# When can you skip the square root?

In a simple independent-electron model, $n$ equal ligands each offer a filled orbital to the same empty metal orbital. The donor orbitals lie a gap $\Delta$ below it, and each couples to it with strength $\beta$. The coupling pushes the empty level up by

$$x=\frac{\sqrt{\Delta^2+4n\beta^2}-\Delta}{2}.$$

Two shorter formulas, $x/\Delta\approx g^2$ and $x/\Delta\approx g-\tfrac12$, use only $g=\sqrt n\,\beta/\Delta$. The marked ligands have rough, unfitted parameters.

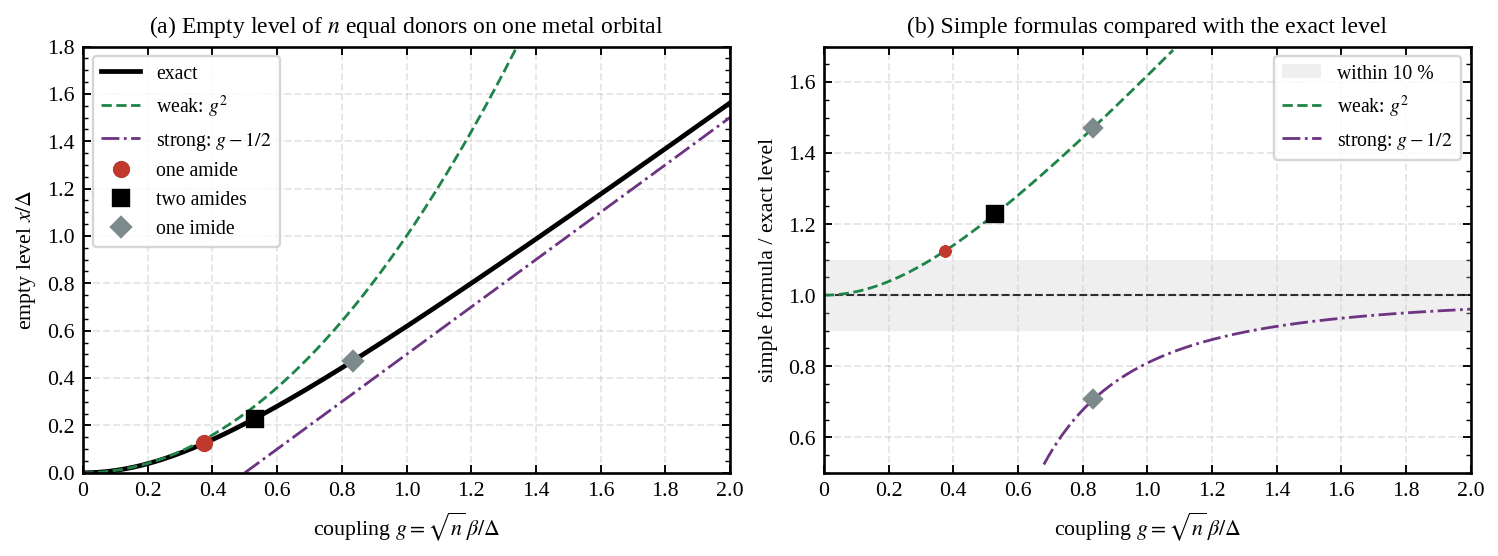

**Question.** Two equal amides share the orbital, each with $\beta=1.5$ eV. Suppose $\Delta$ could be varied at fixed $\beta$. Using the grey band in panel (b), find the range of gaps in which *neither* short formula comes within 10% of the exact level.

- **A.** 0.7 to 2.8 eV
- **B.** 1.2 to 4.5 eV
- **C.** 1.6 to 6.4 eV
- **D.** 2.3 to 9.1 eV

**Answer: C.** The green curve leaves the band near $g=0.33$, and the purple one enters it near $g=1.3$. Here $\sqrt2\times1.5=2.12$ eV, so the limits are $2.12/1.3\approx1.6$ eV and $2.12/0.33\approx6.4$ eV. Use $g^2$ for larger gaps and $g-\tfrac12$ for smaller ones.

The green limit can also be found in panel (a). The exact level obeys $x=n\beta^2/(\Delta+x)$, and the weak formula drops the $x$ in the denominator. Its fractional error is therefore $x/\Delta$, the height of the black curve itself. Find where that curve reaches 0.1 and compare the two values of $g$.

**Why the others fail**

- **A** multiplies 2.12 eV by the limiting $g$ values. Since $\Delta$ is in the denominator of $g$, you must divide.
- **B** uses $\beta$ alone, which is right for one amide. The second donor widens the range by $\sqrt2$.
- **D** uses $n\beta=3.0$ eV. The donors' couplings combine as a root of summed squares, giving $\sqrt n\,\beta$.